# Improved and modified virtual orbitals from $V^{N-1}$ operators

## Notation and statement

**At the Fock operator.** Atomic units are used, the nuclei are fixed, and the Hamiltonian $H$ is nonrelativistic and spin-free. The reference $|0\rangle$, of energy $E_0$, is a closed-shell determinant of $N$ electrons in real orthonormal orbitals. Indices $i,j,k$ label occupied orbitals, $a,b$ virtual ones, and $p,q,r,s$ either kind. The two-electron integrals are

$$(pq|rs)=\iint \frac{\phi_p(\mathbf r)\phi_q(\mathbf r)\,\phi_r(\mathbf r')\phi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The Coulomb and exchange operators have elements $(J_k)_{pq}=(pq|kk)$ and $(K_k)_{pq}=(pk|kq)$. Let $h$ be the one-electron Hamiltonian, $P$ the projector on the occupied orbitals, and $Q=1-P$. The Fock operator and the self-consistency condition are

$$F=h+\sum_k(2J_k-K_k),\qquad PFQ=QFP=0. \tag{1}$$

**At "virtual orbital".** Since $J_k\phi_k=K_k\phi_k$, the self-repulsion of an occupied orbital cancels in $F$, and its electron is repelled by $N-1$ others. A virtual orbital has no such cancellation and is repelled by all $N$. An excited electron has $N-1$ partners, so its operator must have one electron taken out.

**At "the hole".** The hole orbital $\phi_i$ may be any normalised orbital in the occupied space. Write $f_i=F_{ii}$; for a canonical orbital this is the orbital energy $\varepsilon_i$.

**At the result.** For any real symmetric $\Omega$, the operator

$$\tilde F=F+Q\Omega Q \tag{2}$$

has the same occupied orbitals as $F$ and gives the same SCF energy. Choose

$$\Omega_i=-J_i+\kappa K_i,\qquad \kappa=2\ \text{(singlet)},\quad \kappa=0\ \text{(triplet)}. \tag{3}$$

The virtual eigenfunctions $v_a$ of $\tilde F$, with eigenvalues $\tilde\varepsilon_a$, are then the improved virtual orbitals. The spin-adapted configurations $\Psi_a$ for the excitations $\phi_i\to v_a$ satisfy

$$\langle\Psi_a|H-E_0|\Psi_b\rangle=(\tilde\varepsilon_a-f_i)\,\delta_{ab}. \tag{4}$$

## First derivation: the configuration-interaction matrix

**At the normal-ordered Hamiltonian.** In this comment and the next, indices label spin orbitals and the integrals include spin. With braces denoting normal order relative to $|0\rangle$,

$$H-E_0=\sum_{pq}F_{pq}\{c_p^\dagger c_q\}+\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\{c_p^\dagger c_q^\dagger c_sc_r\},$$

where $\langle pq\|rs\rangle=(pr|qs)-(ps|qr)$. The nonzero contractions are $\langle c_i^\dagger c_j\rangle=\delta_{ij}$ and $\langle c_ac_b^\dagger\rangle=\delta_{ab}$. Wick's theorem gives $\langle0|H\,c_a^\dagger c_i|0\rangle=F_{ia}$, which vanishes by (1). Single excitations therefore do not mix with the reference.

**At the element between two single excitations.** The one-body operator has two full contractions, one on the particle line and one on the hole line:

$$\langle0|c_i^\dagger c_a\{c_p^\dagger c_q\}c_b^\dagger c_j|0\rangle=\delta_{ij}\delta_{ap}\delta_{qb}-\delta_{ab}\delta_{pj}\delta_{qi}.$$

In the two-body term, each of the four inner operators must contract with an outer one. The creators can pair with $c_a$ and $c_j$ in two ways, and the annihilators with $c_i^\dagger$ and $c_b^\dagger$ in two ways. By antisymmetry each of the four terms equals $\langle aj\|ib\rangle$, which cancels the factor $\tfrac14$. Hence

$$\langle0|c_i^\dagger c_a(H-E_0)c_b^\dagger c_j|0\rangle=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}-(ij|ab)+(ia|jb).$$

**At the factor 2.** Return to spatial orbitals, and let the excitation $i\to a$ have spin $\sigma$ and $j\to b$ have spin $\tau$. The first three terms join $i$ to $j$ and $a$ to $b$, so they require $\sigma=\tau$. The last joins $i$ to $a$ and $j$ to $b$, so it survives for all four spin pairs. In the space of $\sigma,\tau$ the element is

$$D\begin{pmatrix}1&0\\0&1\end{pmatrix}+(ia|jb)\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad D=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}-(ij|ab).$$

The second matrix has eigenvalue 2 for $(1,1)/\sqrt2$ and 0 for $(1,-1)/\sqrt2$. The symmetric combination is a singlet, because $\sum_\sigma c_{a\sigma}^\dagger c_{i\sigma}$ commutes with the total spin. The antisymmetric one is the $M=0$ triplet. The singles matrix is thus

$$A_{ia,jb}=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}-(ij|ab)+\kappa\,(ia|jb). \tag{5}$$

**At "keep one hole".** For $j=i$ the two integrals become $(J_i)_{ab}$ and $(K_i)_{ab}$:

$$A_{ia,ib}=(F-J_i+\kappa K_i)_{ab}-f_i\,\delta_{ab}.$$

This block of a many-electron matrix is the virtual block of a one-electron operator, shifted by a constant. Creation operators transform linearly with the orbitals, so an orthogonal rotation of the virtual orbitals rotates the configurations by the same matrix. The rotation that diagonalises $Q(F+\Omega_i)Q$ therefore diagonalises the block, which is (4).

**At the two projectors.** By (1), in the basis of occupied and virtual orbitals,

$$\tilde F=\begin{pmatrix}PFP&0\\0&Q(F+\Omega)Q\end{pmatrix}.$$

The lower block is the operator just diagonalised. The upper block is that of $F$, so the occupied orbitals and their energies are unchanged, and with them $|0\rangle$ and $E_0$. Without the projectors, $P\Omega Q$ would mix the two spaces and $P\Omega P$ would shift the occupied levels.

## Second derivation: varying an electron in the field of a frozen ion

**At the energy of a determinant.** The starting point is the energy of a determinant of orthonormal spin orbitals with spins $\sigma_p$,

$$E=V_{nn}+\sum_p h_{pp}+\tfrac12\sum_{pq}\left[(pp|qq)-\delta_{\sigma_p\sigma_q}(pq|qp)\right].$$

The sums run over the filled spin orbitals, the integrals are spatial, and $V_{nn}$ is the nuclear repulsion. Adding or removing an electron changes $E$ by its one-electron energy, its Coulomb energy with all the others, and its exchange energy with those of the same spin.

**At the ion.** Remove the spin-down electron from $\phi_i$ and freeze every orbital. The terms lost are $h_{ii}+\sum_k[2(ii|kk)-(ik|ki)]=f_i$. The ion has energy

$$E_+=E_0-f_i, \tag{6}$$

which is Koopmans' relation.

**At the added electron.** Put an electron into a normalised orbital $v=Qv$. With either spin it feels the Coulomb operator $\sum_k2J_k-J_i$. With spin up, it exchanges with a complete set of spin-up electrons, and the determinant is the $M=1$ triplet:

$$E_T=E_++\langle v|F-J_i|v\rangle. \tag{7}$$

With spin down, its exchange partner in $\phi_i$ is missing, and the determinant has energy

$$E_{\rm mix}=E_++\langle v|F-J_i+K_i|v\rangle.$$

**At the singlet.** This second determinant has one spin-up and one spin-down electron in two orthogonal orbitals outside closed shells. It is an equal-weight superposition of the singlet and the $M=0$ triplet. A spin-free $H$ does not couple these states, and it gives all triplet components the same energy. Thus $E_{\rm mix}=\tfrac12(E_S+E_T)$, and

$$E_S=2E_{\rm mix}-E_T=E_++\langle v|F-J_i+2K_i|v\rangle. \tag{8}$$

Equations (7) and (8) both have the form $E_++\langle v|F+\Omega_i|v\rangle$, with $\Omega_i$ as in (3). Written out,

$$F+\Omega_i=h+\sum_{k\ne i}(2J_k-K_k)+J_i\pm K_i,$$

with the upper sign for the singlet. This is the static-exchange operator of the ion, whose Coulomb part contains $N-1$ electrons.

**At the constraints.** Make the energy stationary while keeping $v$ normalised and orthogonal to each occupied orbital. The Lagrangian is

$$\mathcal L=\langle v|F+\Omega_i|v\rangle-\tilde\varepsilon\,(\langle v|v\rangle-1)-2\sum_k\lambda_k\langle\phi_k|v\rangle,$$

and its variation gives

$$(F+\Omega_i)v=\tilde\varepsilon\,v+\sum_k\lambda_k\phi_k .$$

Projection on $\phi_k$, with (1), gives $\lambda_k=\langle\phi_k|\Omega_i|v\rangle$. The sum on the right is therefore $P\Omega_iv$. Moving it to the left and using $v=Qv$ yields

$$(F+Q\Omega_iQ)v=\tilde\varepsilon\,v .$$

The projectors in (2) are the eliminated multipliers. Taking the scalar product with $v$ and using (6) gives the excitation energy $E-E_0=\tilde\varepsilon-f_i$.

**At the off-diagonal elements.** A determinant is linear in each orbital, so the spin-adapted state $\Psi_v$ is linear in $v$. For any virtual $v$, normalised or not,

$$\langle\Psi_v|H-E_0|\Psi_v\rangle=\langle v|\tilde F-f_i|v\rangle .$$

A real symmetric bilinear form is fixed by its diagonal values through

$$B(v,v')=\tfrac14\left[B(v+v',v+v')-B(v-v',v-v')\right].$$

The equality therefore extends to two different orbitals. For orthonormal eigenfunctions of $\tilde F$ it becomes (4).

**At the ground state.** A variation of the occupied space changes the ground-state energy by $2\,\mathrm{Tr}(F\,\delta P)$. Varying $P^2=P$ gives $Q\,\delta P\,Q=0$, so $\mathrm{Tr}(Q\Omega Q\,\delta P)=0$ for any $\Omega$. Hence $F$ and $\tilde F$ impose the same stationarity condition. Moreover $Q\Omega Q\phi_k=0$, so both the occupied eigenfunctions and $E_0=V_{nn}+\mathrm{Tr}[P(h+F)]$ are unchanged when $\tilde F$ replaces $F$.

## Consequences of the operator

**At "triplet below singlet".** The quantity $\langle v|K_i|v\rangle$ is the Coulomb self-energy of the distribution $\phi_iv$ and is non-negative. By the min–max theorem, each singlet level lies at or above the triplet level of the same rank.

**At the $-1/r$ tail.** Take a neutral molecule with exponentially decaying occupied orbitals. The nuclear and electronic monopoles in $F$ cancel, leaving a local potential of order $r^{-2}$ or smaller. The exchange terms and the correction $P\Omega_iv$ each carry an occupied orbital as a factor and decay with it. Since $\phi_i$ is normalised, the multipole expansion gives

$$-J_i(\mathbf r)=-\frac1r+O(r^{-2}).$$

Both spin cases therefore have the same attractive Coulomb tail.

**At the Rydberg series.** Let the one-electron space be complete. Take a smooth normalised function $g$ that vanishes outside $1<r<2$, and dilate it to $g_\rho=\rho^{-3/2}g(\mathbf r/\rho)$. Its kinetic energy scales as $\rho^{-2}$, and its overlap with the occupied orbitals is exponentially small. Hence

$$\langle Qg_\rho|\tilde F|Qg_\rho\rangle=-\frac{C}{\rho}+O(\rho^{-2}),\qquad C=\int\frac{g^2}{r}\,d^3r>0 .$$

The functions with scales $\rho,4\rho,16\rho,\dots$ have disjoint supports, and their couplings through exchange and projection are exponentially small. For large $\rho$ they span subspaces of any dimension on which $\tilde F$ is negative.

The continuum starts at zero because the potentials vanish at infinity. The min–max theorem then gives infinitely many bound levels accumulating at zero. The excitation energies converge to $-f_i$, the ionisation energy in (6). An effective quantum number $\nu$ is defined by $\tilde\varepsilon=-1/(2\nu^2)$.

**At "highly ionised".** Remove $w_k$ electrons from orbital $k$, with $0\le w_k\le2$, equally from the two spins and without relaxing the orbitals. The Fock operator of this ion is $F-W$, with

$$W=\sum_kw_k\left(J_k-\tfrac12K_k\right),\qquad Z=\sum_kw_k .$$

The choice $\Omega=-W$ in (2) defines modified virtual orbitals. It preserves the SCF solution and produces the tail $-Z/r$. Equation (4) does not carry over, since it requires $\Omega=\Omega_i$.

**At "compact".** Let $v_1$ and $v_2$ be the lowest virtual eigenfunctions of $Q(F-\lambda W)Q$ for $\lambda_1<\lambda_2$. Use each as a trial function for the other's operator and add the two variational inequalities. The expectation values of $F$ cancel, leaving

$$(\lambda_2-\lambda_1)\left(\langle v_2|W|v_2\rangle-\langle v_1|W|v_1\rangle\right)\ge0 .$$

Stronger ionisation thus shifts the lowest orbital toward larger $\langle W\rangle$, where the attraction of the removed charge is greater. For a pure $-Z/r$ potential, the substitution $\mathbf r\to\mathbf r/Z$ reduces the equation to that of hydrogen, so that

$$\langle r\rangle_{nl}=\frac{3n^2-l(l+1)}{2Z}.$$

## The K shell of N₂

**At the choice of hole.** The K shell comprises the canonical orbitals $1\sigma_g$ and $1\sigma_u$. Equivalently it comprises $\phi_{L,R}=(\phi_g\pm\phi_u)/\sqrt2$, one for each nucleus, with

$$f_L=f_R=\tfrac12(\varepsilon_g+\varepsilon_u),\qquad F_{LR}=\tfrac12(\varepsilon_g-\varepsilon_u).$$

Since $\phi_g\phi_u=\tfrac12(\phi_L^2-\phi_R^2)$, the block of (5) between the two canonical holes contains $-\tfrac12(J_L-J_R)_{ab}$. This term persists when the two cores cease to overlap. Between localised holes the block is

$$-\delta_{ab}F_{LR}-(LR|ab)+\kappa\,(La|Rb),$$

and its first two terms vanish for degenerate, non-overlapping cores. Keeping one canonical hole and keeping one localised hole are therefore different truncations of (5).

**At a model for the localised hole.** Place the origin on one nucleus and assume the hole orbital $(2\beta/\pi)^{3/4}e^{-\beta r^2}$, with an assumed exponent $\beta$ = 12 and an assumed energy $f_i$ = −15.5. Its Coulomb potential is $J_i=\mathrm{erf}(\sqrt{2\beta}\,r)/r$.

Treat all $p$ functions about this centre as virtual. In that channel represent the neutral molecule by

$$F=-\tfrac12\nabla^2-U_0e^{-r^2/d^2},$$

with assumed values $U_0$ = 5 and $d$ = 1, all in atomic units. The numbers below belong to this one-centre model.

**At the integrals.** The basis consists of normalised functions proportional to $z\,e^{-\alpha_mr^2}$, with $m=0,\dots,19$. The exponents start at an assumed 0.0005 and increase by an assumed factor of 2. With $t=\alpha_m+\alpha_n$ and $y=\sqrt{2\beta/(t+2\beta)}$, the overlap, kinetic and well elements are

$$S_{mn}=\left(\frac{2\sqrt{\alpha_m\alpha_n}}{t}\right)^{5/2},\quad T_{mn}=\frac{5\alpha_m\alpha_n}{t}S_{mn},\quad U_{mn}=-U_0\left(\frac{t}{t+d^{-2}}\right)^{5/2}S_{mn}.$$

The hole contributes

$$(J_i)_{mn}=2\sqrt{\frac t\pi}\left(y-\frac{y^3}{3}\right)S_{mn},\qquad (K_i)_{mn}=\frac{2\,t^{5/2}y^3\,S_{mn}}{3\sqrt\pi\,(\alpha_m+\beta)(\alpha_n+\beta)}.$$

The levels solve $(T+U-J_i+\kappa K_i)\,\mathbf c=\tilde\varepsilon\,S\,\mathbf c$.

**At the levels.** The lowest eigenvalue of $F$ alone in this basis is positive, 0.026 eV, so none of its $p$ virtuals is bound. With the hole included, the first four levels are:

| Level | Triplet $\tilde\varepsilon$ (eV) | Singlet $\tilde\varepsilon$ (eV) | Singlet $\nu$ | Singlet $\tilde\varepsilon-f_i$ (eV) |
|---|---|---|---|---|
| 1 | -15.833 | -15.344 | 0.94 | 406.43 |
| 2 | -2.594 | -2.579 | 2.30 | 419.20 |
| 3 | -1.241 | -1.235 | 3.32 | 420.54 |
| 4 | -0.729 | -0.727 | 4.33 | 421.05 |

From the second level to the fourth, $\nu$ advances in steps that lie within a tenth of unity. These are the first Rydberg members below the model threshold of 421.78 eV. The singlet–triplet splitting falls from 0.49 eV in the first level to 0.0024 eV in the fourth.

The plot below shows the radial potentials of $F$ and of the triplet operator $F-J_i$, including the centrifugal term $1/r^2$, for $U_0$ = 5, $d$ = 1 and $\beta$ = 12 in atomic units. The potential of $F$ alone is repulsive outside its short-range well, whereas the hole deepens the well and adds a tail that approaches $-1/r$. The first triplet level, at -15.83 eV, lies in the well, while the second, at -2.59 eV, reaches far out into the tail that supports the Rydberg series.

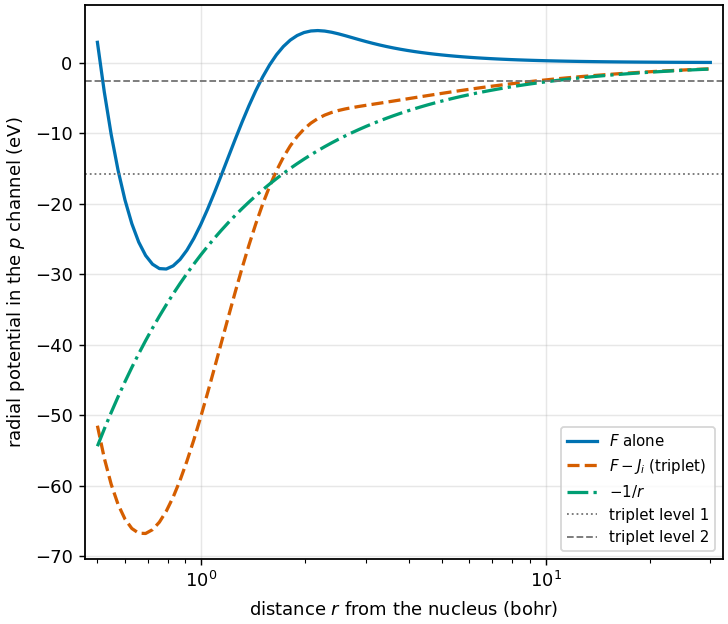

**At the contraction.** Now take $\Omega=-w(J_i-\tfrac12K_i)$. By the Hellmann–Feynman theorem, $\langle r\rangle$ is the derivative of an eigenvalue with respect to $\eta$, at $\eta=0$, when $\eta r$ is added to the operator. The required elements are $r_{mn}=8S_{mn}/(3\sqrt{\pi t})$, and the derivative is taken as a central difference with an assumed step of 0.00002 atomic units in $\eta$. The mean radius of the second level shrinks from 7.11 bohr for $w=1$ to 4.15 bohr for $w=2$.

## What each route assumes

**Shared premises.** Both routes use a spin-free Hamiltonian, a real closed-shell reference satisfying (1), frozen occupied orbitals and one chosen hole. The energy $\tilde\varepsilon_a-f_i$ is therefore a difference of expectation values with no relaxation of the ion. Occupation is assigned by $P$, so it is unaffected if a modified virtual level falls below an occupied one.

**The matrix route.** It needs an orthonormal orbital set and Wick's theorem. It uses (1) to decouple the single excitations from the reference and to make $F$ block diagonal. The single hole enters as a truncation of (5), and the discarded blocks are known explicitly. When the blocks joining hole $i$ to the other holes vanish, the energies in (4) are eigenvalues of the whole singles matrix.

**The variational route.** It needs the determinant energy formula, orthogonality of $v$ to the occupied space, and linearity of the state in $v$. The ion must have a single open orbital, so that the mixed determinant contains one singlet and one triplet. Equations (7) and (8) hold without (1), which enters through the multipliers.

Here the single hole is built into the trial function, so no coupling between holes is obtained. The lowest root is the minimum within that family. By the Rayleigh–Ritz principle it lies at or above the lowest eigenvalue of (5) for the same spin.

**The long-range statements.** On either route, the tails $-1/r$ and $-Z/r$ require a neutral reference with exponentially decaying occupied orbitals. The infinite series also requires an infinite one-electron space, since a finite basis yields as many virtual levels as the dimension of the range of $Q$.